**Model and result.** Boron in a delta layer at $x=0$ of an unbounded Si crystal is immobile on lattice sites. Each atom becomes mobile at rate $g$ by reacting with a self-interstitial, diffuses with coefficient $D_m$, and returns to a site at rate $r$. The rates are uniform and constant, and $r\to\infty$ at fixed $g$ and fixed migration length $\lambda=\sqrt{D_m/r}$. Let $P(x,t)$ be the concentration per unit dose, $\hat P(k,t)=\int P\,e^{-ikx}\,dx$, and $G=gt$. Then

$$\hat P=\exp\!\left[-\frac{G\,k^2\lambda^2}{1+k^2\lambda^2}\right],\qquad D=g\lambda^2,\qquad \text{excess kurtosis}=\frac{6}{G}.$$

**Comment 1: where the fraction comes from.** With $q=k^2\lambda^2$, the transformed site and mobile populations obey

$$\dot c_s=-g\,c_s+r\,c_m,\qquad \dot c_m=g\,c_s-r(1+q)\,c_m.$$

A solution $e^{st}$ requires $s^2+s[g+r(1+q)]+grq=0$. Dividing by $r$ and letting $r\to\infty$ leaves one finite root, $s=-gq/(1+q)$. In this mode $c_m/c_s=(s+g)/r\to0$. The mode therefore tends to the initial state, all boron on sites, and its amplitude tends to 1.

**Comment 2: what the exponential tail counts.** Since $q/(1+q)=1-1/(1+q)$,

$$\hat P=e^{-G}\sum_{n=0}^{\infty}\frac{G^n}{n!}\,\frac{1}{(1+q)^n},$$

where $n$ is the number of completed migrations. With $u=\lvert x\rvert/\lambda$, the inverse transforms for $n=0,1,2$ are $\delta(x)$, $e^{-u}/2\lambda$ and $(1+u)e^{-u}/4\lambda$. A fraction $e^{-G}$ has never moved. Away from the layer,

$$P=\frac{G}{2\lambda}\,e^{-u}\left[1+\frac{G(u-3)}{4}+O(G^2)\right].$$

At fixed $u$, the limit $G\to0$ gives the simple exponential. Beyond $u=3$ the first correction grows with depth, so a small $G$ must be judged together with $u$.

**Comment 3: which profile has the kurtosis.** Expanding $\ln\hat P=-Gq+Gq^2-\dots$ and comparing with $-\kappa_2k^2/2+\kappa_4k^4/24$ gives $\kappa_2=2G\lambda^2$ and $\kappa_4=24G\lambda^4$. Hence $D=\kappa_2/2t=g\lambda^2$ and $\kappa_4/\kappa_2^2=6/G$ for every $G>0$. These moments include the unmoved spike.

**Question.** A layer of dose 10¹³ cm$^{-2}$ is oxidised at 973 K for 1200 s. The model assumes $g=$ 5 × 10⁻⁵ s$^{-1}$ and $\lambda=$ 8 nm. How do $D$, the kurtosis, the decay length and the concentration 40 nm from the layer respond to each change below, made alone?

- **A.** Oxidation injects more interstitials and doubles their concentration.
- **B.** The return rate $r$ doubles.
- **C.** The temperature rises by 20 K.

**Comment 4: reasoning before calculating.**

*A.* Mobilisation needs an interstitial, so $g$ is taken proportional to their concentration. The return releases one and needs no partner, so $r$ and $\lambda$ stay fixed. $D$ doubles, the kurtosis halves and the leading exponential keeps its slope. The chosen depth has $u=$ 5, beyond $u=3$, so the bracket also grows and the concentration more than doubles.

*B.* Migrations are as frequent but shorter: $\lambda$ falls by a factor $\sqrt2$, $D$ halves and the kurtosis stays. In the leading term the concentration changes by the factor $\sqrt2\,e^{-(\sqrt2-1)u}$, with $u$ taken before the change. It rises near the layer and falls beyond

$$\lvert x\rvert=\frac{\lambda\ln2}{2(\sqrt2-1)},$$

which is 6.69 nm here. The chosen depth lies beyond it and loses boron.

*C.* Let $g\propto e^{-E_g/k_BT}$ and $\lambda^2\propto e^{\Delta/k_BT}$, where $\Delta$ is the activation energy of $r$ minus that of $D_m$. The model assumes $E_g=$ 3.5 eV and $\Delta=$ 0.5 eV. Heating makes migrations more frequent but shorter. Because $E_g>\Delta$, $D$ rises; the kurtosis falls and the leading exponential steepens. For a small temperature step, the leading term at fixed depth rises if

$$E_g>\frac{(u-1)\Delta}{2},\qquad\text{that is,}\qquad u<1+\frac{2E_g}{\Delta}.$$

The limit is $u=$ 15, so the concentration at the chosen depth should rise.

**Comment 5: the calculation.** Initially $G=$ 0.0600, $D=$ 3.20 × 10⁻¹⁷ cm$^2$ s$^{-1}$ and the excess kurtosis is 100. The formula of Comment 2, without its $O(G^2)$ terms, gives 2.60 × 10¹⁵ cm$^{-3}$ at the chosen depth. The same formula gives the last column below; ratios are new value over old.

| Change | $D$ ratio | Kurtosis ratio | Decay length $\lambda$ (nm) | Concentration ratio |
|---|---|---|---|---|
| A | 2 | 1/2 | 8 | 2.06 |
| B | 1/2 | 1 | 5.66 | 0.184 |
| C | 2.06 | 0.431 | 7.53 | 1.89 |

The signs agree with the reasoning. A and C both raise $D$, but the decay length separates them: A leaves it unchanged, whereas C shortens it. B shortens it while lowering $D$.

The concentration ratio, new value over old, is plotted against distance from the layer for the three changes, from the same formula and with the initial $T=$ 973 K, $t=$ 1200 s, $g=$ 5 × 10⁻⁵ s$^{-1}$ and $\lambda=$ 8 nm. The ratio for A rises slowly with distance, while that for C starts higher and falls below it. The ratio for B passes through 1 close to the marked 6.69 nm and then drops steeply.

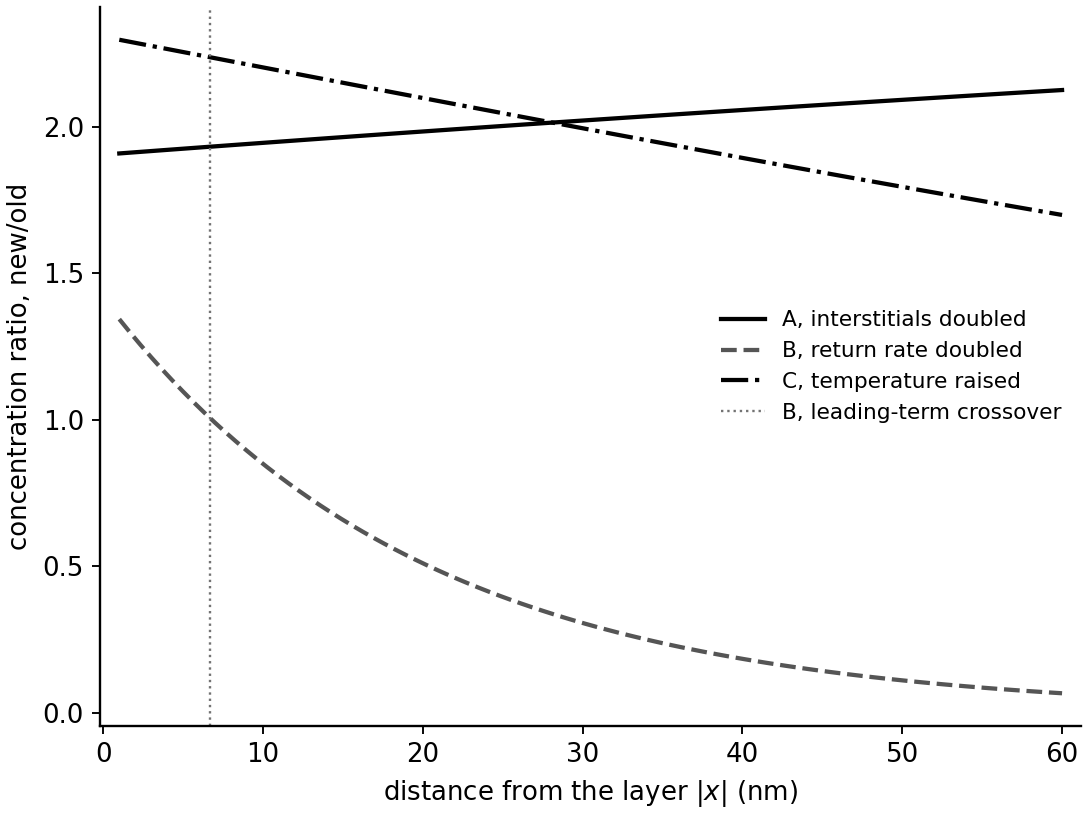

